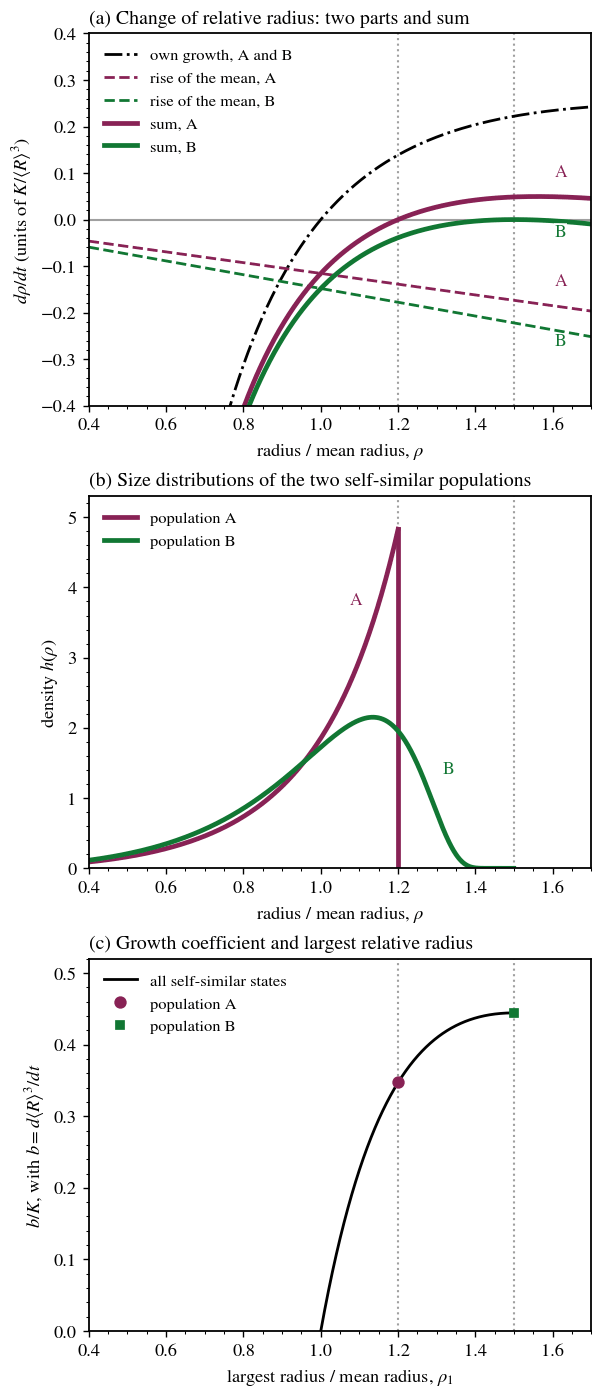

When an alloy is annealed for a long time, large precipitates grow at the expense of small ones. Two things can be measured. A transmission electron micrograph, taken through a foil much thicker than the precipitates, shows whole spheres in projection; their outlines give the largest radius divided by the mean, $\rho_1$. A series of anneals gives the coarsening rate $b = d\langle R\rangle^3/dt$. One is a ratio of lengths at one moment, the other a volume per time, yet the first fixes the second up to a material constant.

The figure shows this for a model of isolated spheres that exchange atoms by diffusion, at vanishing volume fraction and constant total volume. The constant $K$, also a volume per time, contains the diffusivity, solubility and interface energy. Both populations are *self-similar*: the mean radius rises, but the distribution of $\rho = R/\langle R\rangle$ keeps its shape.

Follow the left dotted line, where population A ends in panel (b). If the shape is to last, this edge must stay where it is, so the largest precipitate must grow exactly in proportion to the mean. In panel (a), its own growth (dash-dotted) and the effect of the rising mean (dashed, A) must therefore cancel, and the solid curve A does pass through zero there. The dashed line has height $-(b/K)\rho/3$, in the units of the axis. The dash-dotted curve stands at about 0.14, so

$$\frac{b}{K}\cdot\frac{1.2}{3}\approx 0.14,\qquad \frac{b}{K}\approx 0.35 .$$

That is the height of the circle in panel (c). Repeat the step on the right dotted line, using the dash-dotted curve alone, and check your result against the square. For any edge, the same balance gives

$$\frac{b}{K}=\frac{3(\rho_1-1)}{\rho_1^3},\qquad 1<\rho_1\le\tfrac32 ,$$

which is the curve in panel (c).

How precisely must $\rho_1$ be known? Population B ends at 1.5, but its last stretch is so thinly occupied that a count of a few hundred precipitates would probably miss it. Find the radius at which the green curve in (b) seems to reach the axis, and read the curve in (c) there instead of at 1.5. The value of $b/K$ hardly changes, because the curve is almost flat. Near $\rho_1=1.1$ it is steep, and an equal error in the largest radius would matter far more. Fortunately, an edge as abrupt as that of A is easier to locate.

The connection can now be put to work. Divide the measured $b$ by the value of $b/K$ read from the micrograph, and you have $K$. First compare micrographs from different times, though: only if their distributions of $\rho$ coincide is the population self-similar, and only then does the edge tell you the rate.